An electron on a square lattice with nearest-neighbour hopping $t$ has a saddle-point (van Hove) energy at mid-band, which we take as $E=0$. In a perpendicular magnetic field $B$, two things happen as this energy is approached. The semiclassical orbit slows down, because it lingers near the saddles, and the electron begins to tunnel past them onto neighbouring orbits. How much slowing is there before tunnelling spoils the orbit? The figure answers this for a spinless model without scattering, with $t=0.5$ eV and lattice spacing 4 Å. Energies are compared with $\Omega_0\propto B$, the cyclotron energy at the band edge: 0.001 eV at 4.1 T and 0.031 eV at 129 T.

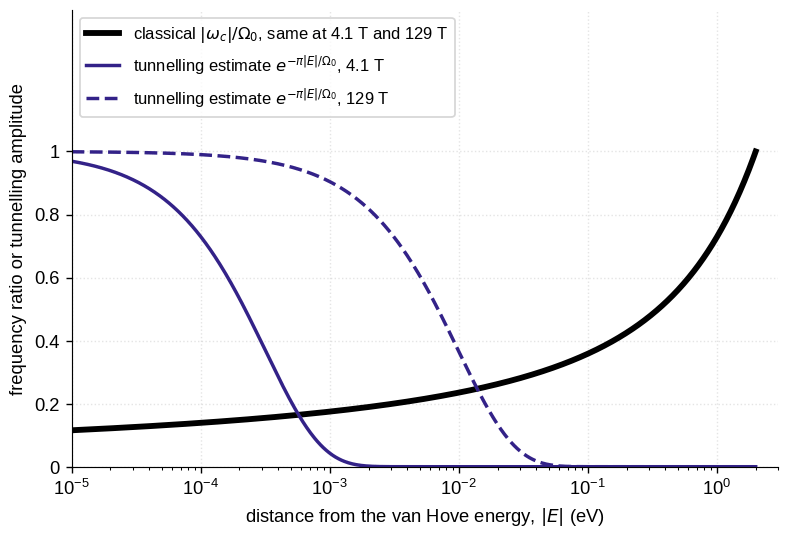

Start at the right-hand end of the black curve, the band edge, and move left. At 1 eV, halfway to the band centre, the orbital frequency is still 73% of its edge value. It falls to one half only at about 0.35 eV, so slowing by more than a factor of two belongs to the central fifth of the band. Tunnelling is confined much more closely: at 0.1 eV both blue curves still lie on the axis. From 0.35 eV down to about 0.05 eV, then, slowing is large and tunnelling negligible even at 129 T; at 4.1 T this window reaches down to about 0.002 eV.

The two effects also respond differently to the field. The field sets the pace at which an orbit is traversed but not its shape, so the ratio $|\omega_c|/\Omega_0$ depends only on $|E|/t$, and one black curve serves both fields. The tunnelling amplitude depends on $|E|/\Omega_0$. Raising the field therefore slides the blue curve to the right without changing its form, here by one and a half decades.

A convenient boundary is $|E|=\Omega_0$, where the estimated amplitude is $e^{-\pi}\approx0.04$. The region inside it takes up 0.05% of the band at 4.1 T and 1.6% at 129 T. Find the point on each blue curve where it has dropped to this height, and read the black curve directly above. These two readings are the lowest frequency ratios that well-separated orbits reach in the two fields. Although the fields differ by a factor of about 31, the lower reading is still more than half the higher one.

The reason is the logarithm in the classical result near the saddle energy,

$$\frac{|\omega_c|}{\Omega_0}\simeq\frac{\pi}{2\ln(16t/|E|)} .$$

To bring the ratio down to 0.1 at the boundary, we need $\ln(16t/\Omega_0)=5\pi$, or $\Omega_0\approx1.2\times10^{-6}$ eV. That corresponds to a field of about 5 mT, in which one orbit would take some 34 ns, and the electron would have to complete it without scattering.

The classical frequency does vanish at $E=0$, but only logarithmically, whereas tunnelling sets in exponentially over an energy range of order $\Omega_0$. In practice, the van Hove point slows a well-defined orbit by a factor of several, and lowering the field increases that factor only slowly.